Domain instability of an unscreened ferroelectric film: problems and solutions

Model and conventions

A film fills 0 < z < d and is unbounded in x and y. Its polarisation P points along z and has, in SI units, the free-energy density

f = (a/2)P² + (g/2)(∇P)², with a = (T − T₀)/(ε₀C).

The gradient coefficient g and the Curie constant C are positive. Strain imposed by the substrate enters through T₀. The remaining dielectric response of the film is linear, with relative permittivity ε_a in the plane and background permittivity ε_b along z, so that D_x = ε₀ε_a E_x and D_z = ε₀ε_b E_z + P. Isotropic dielectrics fill the two half-spaces, with permittivity ε_s below the film and ε_t above it. The permittivities and g are taken as independent of temperature.

There are no electrodes, free charges, applied fields or surface energies. The total free energy is the integral of f over the film plus the field energy, which is the integral of (ε₀/2)Σ ε_i E_i² over all space, with ε_i the local permittivity along axis i. The state P = 0 is unstable once this energy is negative for some pattern P(x, y, z). Terms beyond second order in P do not enter this threshold.

Problem 1. Polarisation without domains

Find the threshold for a polarisation that is independent of x and y.

Solution. Gauss's law makes D_z independent of z, and with no field outside the film D_z = 0. Inside, E_z = −P/(ε₀ε_b), and the field energy density is P²/(2ε₀ε_b). Any variation along z adds gradient energy, so a constant P goes unstable first, at

−a = 1/(ε₀ε_b), that is, T₀ − T = C/ε_b. (1)

Problem 2. Threshold for one wave number

Set up the electrostatics of the pattern P = p(z) cos kx with k > 0, and express its threshold as a minimum over the profile p.

Solution. The energy is quadratic and invariant under translations and rotations in the plane. Different in-plane Fourier components therefore contribute separately, and the wave vector may be taken along x. Write the potential as φ(z) cos kx and let a prime denote d/dz. Inside the film, Gauss's law reads

ε₀(ε_b φ″ − ε_a k²φ) = p′. (2)

Outside, φ decays as exp(kz) below the film and as exp[−k(z − d)] above it. Continuity of φ and D_z gives, for the values just inside,

p − ε₀ε_b φ′ = −ε₀ε_s kφ at z = 0,
p − ε₀ε_b φ′ = +ε₀ε_t kφ at z = d. (3)

Averaging over x supplies a factor 1/2, so the free energy per unit area is

F = (1/4){∫[(a + gk²)p² + g p′²] dz + W},

where the integral runs across the film and W = ε₀∫(ε_x k²φ² + ε_z φ′²) dz runs over all z. The quantity W is positive. Integration by parts with (2) and (3) turns it into W = ∫pφ′ dz across the film. Some profile makes F negative when −a exceeds

Λ(k) = gk² + min over p of [g∫p′² dz + W]/∫p² dz. (4)

On cooling, −a grows. The first instability thus occurs at −a = Λ_c, the minimum of Λ(k), and the minimising wave number is called k_c.

Problem 3. The profile across the film

Omit the term g∫p′² dz from (4), and call the resulting threshold Λ₁(k). Find Λ₁ and its profile.

Solution. Write Λ₁ = gk² + μ, where μ is the minimum of W/∫p² dz. Since W is a symmetric quadratic form in p, its variation is 2∫φ′ δp dz, and the minimising profile obeys μp = φ′. For 0 < μ < 1/(ε₀ε_b), insertion into (2) gives φ″ = −q²φ, with

μ = q²/[ε₀(ε_a k² + ε_b q²)]. (5)

A solution in this range is found below, so larger values of μ need no study. Take φ = sin(qz − θ_s), which makes p proportional to cos(qz − θ_s). By (5),

p − ε₀ε_b φ′ = ε₀ε_a k²φ′/q².

The conditions (3) become tan θ_s = ε_a k/(ε_s q) and tan(qd − θ_s) = ε_a k/(ε_t q). Because μ increases with q, the smallest positive root is required:

qd = θ_s + θ_t,
θ_s = arctan[ε_a k/(ε_s q)], θ_t = arctan[ε_a k/(ε_t q)]. (6)

Both angles lie between 0 and π/2. As q grows, qd rises from zero while their sum falls from π, so (6) has a single root, and qd < π.

The ratio u = q/k makes the solution explicit. With Θ(u) = arctan[ε_a/(ε_s u)] + arctan[ε_a/(ε_t u)],

k = Θ/(ud), Λ₁ = gΘ²/(ud)² + u²/[ε₀(ε_a + ε_b u²)]. (7)

As u increases, k falls and μ rises monotonically. In the limit u → ∞, k tends to zero and Λ₁ tends to the value (1). The gradient energy thus favours long periods and the field energy short ones.

Problem 4. The gradient across the film

Restore the omitted term and enclose Λ_c and k_c between bounds.

Solution. The omitted term is non-negative, so Λ(k) ≥ Λ₁(k). An upper bound follows by using p = cos(qz − θ_s) as a trial profile in (4). With s = (sin 2θ_s + sin 2θ_t)/(2qd),

∫p² dz = (d/2)(1 + s), ∫p′² dz = (q²d/2)(1 − s).

Put η = (1 − s)/(1 + s). Since 0 < s < 1, η lies between 0 and 1, and

Λ₁(k) ≤ Λ(k) ≤ Λ₁(k) + ηgq² < Λ₁(k) + gπ²/d². (8)

Let Λ_lo be the minimum of Λ₁, and let Λ_hi = Λ_lo + ηgq², with η and q taken at that minimum. Then

Λ_lo ≤ Λ_c ≤ Λ_hi and Λ₁(k_c) ≤ Λ_hi. (9)

The second statement follows from Λ₁(k_c) ≤ Λ(k_c) = Λ_c, and it confines k_c to a window around the minimum of Λ₁.

Problem 5. Instability temperature and period in closed form

Find k_c, the period and the instability temperature when the three numbers

δ₁ = (ε_s + ε_t)/(ε_a kd), δ₂ = π²ε_b/(ε_a k²d²), δ₃ = π²/(2k²d²)

are much smaller than 1 at k = k_c.

Solution. Each angle in (6) falls short of π/2 by arctan[ε_i q/(ε_a k)], with i = s or t, and this is less than ε_i q/(ε_a k). Hence π − qd < δ₁qd, so that

π/(1 + δ₁) < qd < π.

By (5), μ then lies between μ₀/[(1 + δ₁)² + δ₂] and μ₀, where μ₀ = π²/(ε₀ε_a k²d²). For small δ₁ and δ₂,

Λ₁ ≈ gk² + π²/(ε₀ε_a k²d²)
= [k√g − π/(kd√(ε₀ε_a))]² + (2π/d)√[g/(ε₀ε_a)].

The minimum lies where the square vanishes, and there the two energy terms are equal and Λ₁ = 2gk². Since μ keeps rising as k falls, wave numbers too small to meet the conditions cannot give a lower threshold. By (8), the gradient across the film adds less than gπ²/d², which is the fraction δ₃ of 2gk². To leading order, therefore,

k_c² = π/[d√(ε₀ε_a g)], a_c = −(2π/d)√[g/(ε₀ε_a)]. (10)

In terms of the length ℓ = √(ε₀ε_a g), the period L = 2π/k_c and the instability temperature T_c are

L = 2√(πℓd), T_c = T₀ − 2πCℓ/(ε_a d). (11)

In this limit θ_s → π/2 and q → π/d, so the unstable mode is the sinusoidal domain pattern P ∝ sin(πz/d) cos k_c x. The ratio of −a_c to the threshold (1) is 2δ₂, which is small. The domain state is thus the first instability on cooling.

The period grows as √d, and the depression T₀ − T_c falls as 1/d. Because k_c d = √(πd/ℓ), all three conditions are met in a sufficiently thick film. With vacuum on both sides, the condition on δ₁ reduces to ε_a k_c d ≫ 1. On a substrate it requires ε_a k_c d ≫ ε_s + ε_t.

Problem 6. Strained PbTiO₃ on SrTiO₃

Apply the results to a PbTiO₃ film of thickness 10 nm, strained to a SrTiO₃ substrate, with vacuum above it (ε_t = 1).

The compiled room-temperature lattice constants are 3.904 Å and, along the polar axis, 4.152 Å for PbTiO₃ (Wikipedia), and 3.905 Å for SrTiO₃ (Zhang 2017). For ε_b take the compiled mean high-frequency permittivity of PbTiO₃, 6.25 (He 2017). For ε_s take the compiled static room-temperature permittivity of SrTiO₃, 310 (Hong 2013), which the model holds fixed at all temperatures.

The assumed parameters are ε_a = 100, g = 10⁻¹⁰ J m³/C², a Curie constant of 1.5 × 10⁵ K, and T₀ = 1000 K for the strained film. The temperatures and periods below are those of this model.

(a) Find the strain needed to match the substrate, and test the state without domains.
(b) Evaluate (10) and (11) and check their conditions.
(c) Find the instability without assuming those conditions.

Solution. (a) Matching the short axis of PbTiO₃ to the substrate takes a strain of 0.03 %, whereas matching the polar axis would take -5.9 %. The model adopts the orientation with the smaller strain, in which the polar axis is normal to the film.

Equation (1) demands a depression C/ε_b = 24000 K. This exceeds T₀, so a polarisation without domains does not go unstable at any positive temperature.

(b) The length ℓ is 0.298 nm. Equations (10) and (11) give

k_c = 1.03 nm⁻¹, a_c = −2.11 × 10⁸ J m/C²,
L = 6.11 nm, T₀ − T_c = 280 K, T_c = 720 K.

With k_c d = 10.3, the three numbers are δ₁ = 0.30, δ₂ = 0.0058 and δ₃ = 0.047. The last two are below 1/20, but δ₁ exceeds 1/4. Although ε_a k_c d = 1030 is far greater than 1, the large substrate permittivity spoils the first condition, and (7) and (9) must be used.

(c) Numerical minimisation of (7) gives u = 0.282. At this point θ_s = 0.853 rad and θ_t = 1.57 rad, so that qd = 2.42 and kd = 8.59. The corresponding period is 7.32 nm.

A threshold Λ corresponds to a depression ε₀CΛ. The lower bound is ε₀CΛ_lo = 216.5 K. With η = 0.659, the gradient across the film adds at most 5.1 K. The inequality Λ₁ ≤ Λ_hi holds for u between 0.255 and 0.312, and (7) converts these limits into periods.

As a check, replacing the substrate by vacuum gives a depression between 279 K and 292 K, an interval that contains the closed-form value of part (b). At fixed k, a larger ε_s lowers θ_s, and with it q and μ. The substrate therefore raises the instability temperature.

The minimum of the depression ε₀CΛ₁, plotted against kd for the 10 nm film with ε_a = 100, lies lower and at a smaller wave number on SrTiO₃ than with vacuum on both sides. The closed form of Problem 5 follows the vacuum curve closely but misses this shift. The SrTiO₃ curve lies below the level ε₀CΛ_hi = 221.7 K only between kd = 7.6 and 9.7, the window to which (9) confines k_c d.

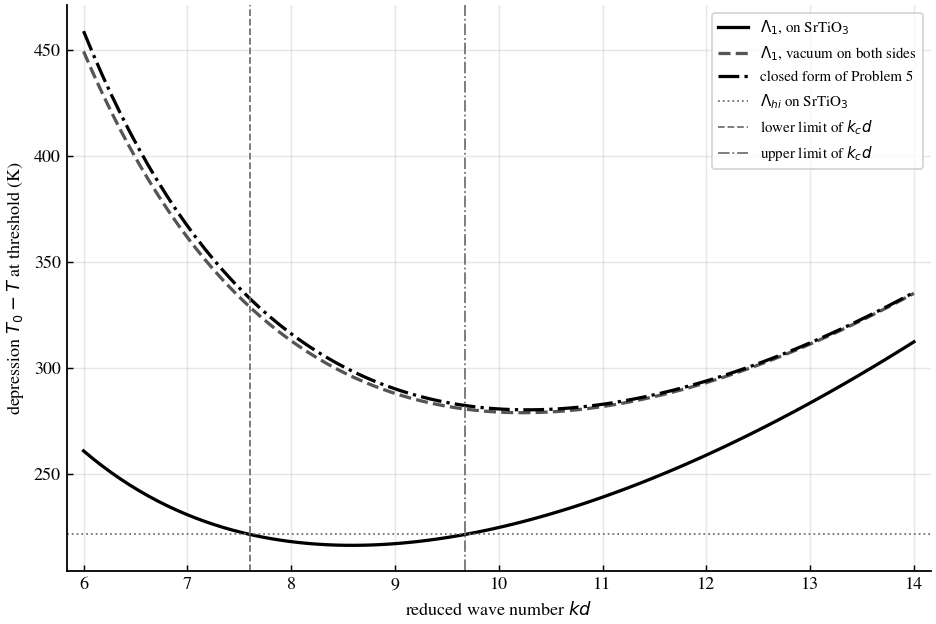

The model film on SrTiO₃ first becomes unstable towards a sinusoidal domain state, with

778 K ≤ T_c ≤ 783 K and 6.5 nm ≤ L ≤ 8.3 nm.

Both the temperature and the period lie above the closed-form values of 720 K and 6.1 nm.